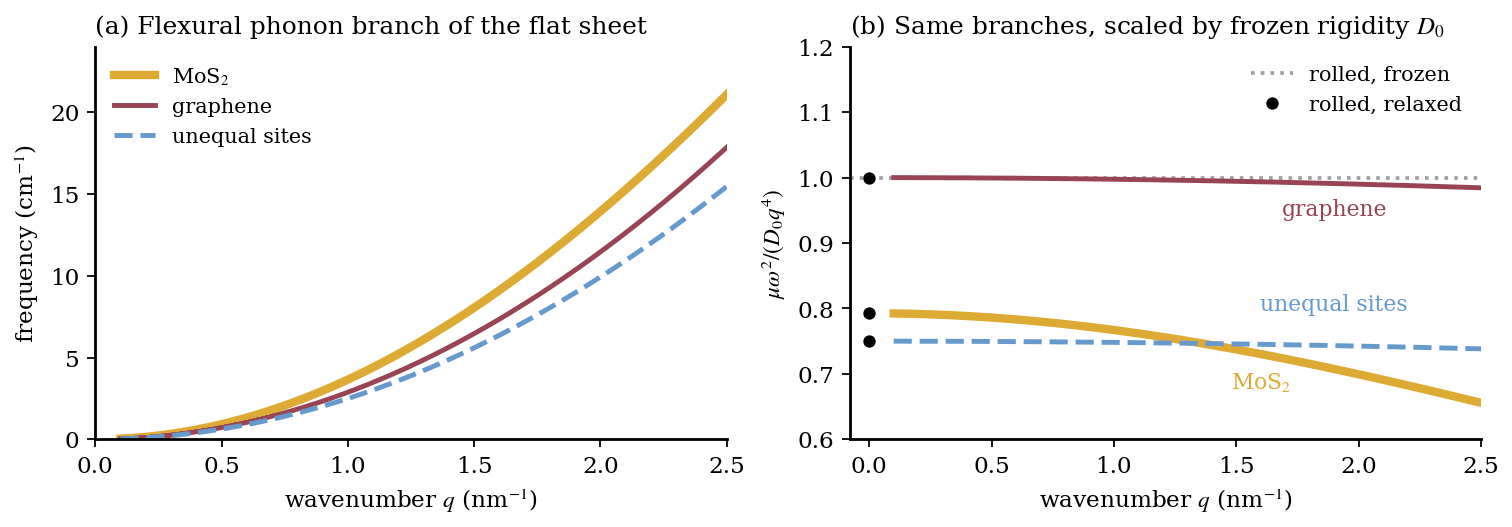

**Claim.** Take two harmonic honeycomb sheets with equal atomic masses and the same total out-of-plane stiffness, one with equivalent sites and one without. The squared ratio of their flexural frequencies, taken on the flat sheets at one finite wavenumber $q$, gives the fraction of bending rigidity that survives when the inequivalent sheet is rolled and its atoms relax. The error is only of order $q^4$.

**Model.** Site $i$ costs $\tfrac12 k_i p_i^2$, where $p_i=\sum_j(z_j-z_i)$ runs over its three neighbours at heights $z_j$. Let $S=k_A+k_B$.

**Rolled sheet.** Rolling gives both sites the same $p$. A relative shift of the sublattices changes $p_A$ and $p_B$ oppositely, so relaxation conserves their sum, and the two stiffnesses act in series. With $D_0$ the frozen and $D$ the relaxed rigidity,

$$\frac{D}{D_0}=\frac{(2p)^2\,k_Ak_B/S}{p^2S}=\frac{4k_Ak_B}{S^2}\equiv r .$$

**Flat sheet.** For a wave, $p_A=-3z_A+fz_B$ and $p_B=-3z_B+f^*z_A$, where $f(q)$ is the sum of the three neighbour phase factors. The dynamical matrix, multiplied by the atomic mass $m$, has

$$T=S\,(9+|f|^2),\qquad \Delta=k_Ak_B\,(9-|f|^2)^2$$

as trace and determinant. Its lower eigenvalue $\lambda=m\omega^2$ obeys $\lambda=\Delta/(T-\lambda)$. Both sheets share $T$, and their determinants differ by the factor $r$. Hence

$$\frac{\omega_{\rm uneq}^2}{\omega_{\rm eq}^2}=r\,\frac{T-\lambda_{\rm eq}}{T-\lambda_{\rm uneq}}=r\,[1+O(q^4)],$$

since $\lambda\propto q^4$ at small $q$ while $T$ stays finite. The $q^2$ corrections, which bend each scaled branch separately, cancel. $\blacksquare$

**Test.** The graphene model and its hypothetical partner with unequal sites meet the conditions. At the right edge of (a), the dashed and dark red curves read about 15.5 and 17.9 cm$^{-1}$, so

$$r\approx(15.5/17.9)^2\approx0.75 .$$

Compare this with the lowest black dot in (b), obtained by rolling and relaxing, with no vibration involved. The agreement holds even though the wavelength at that edge is only $2\pi/2.5\approx2.5$ nm. Since $r=1-[(k_A-k_B)/S]^2$, either measurement also fixes the stiffness ratio of the sites at 3:1, though not which site is the stiffer.

**Where the shortcut ends.** The MoS$_2$ model has no such partner here to cancel its dispersion. Follow the yellow curve in (b) from its dot to the right edge: it crosses the dashed one. Judged at that edge, MoS$_2$ would seem to lose the larger fraction of its frozen rigidity; the dots give the opposite order. For this sheet, the phonon and the rolled cylinder agree only in the limit $q\to0$.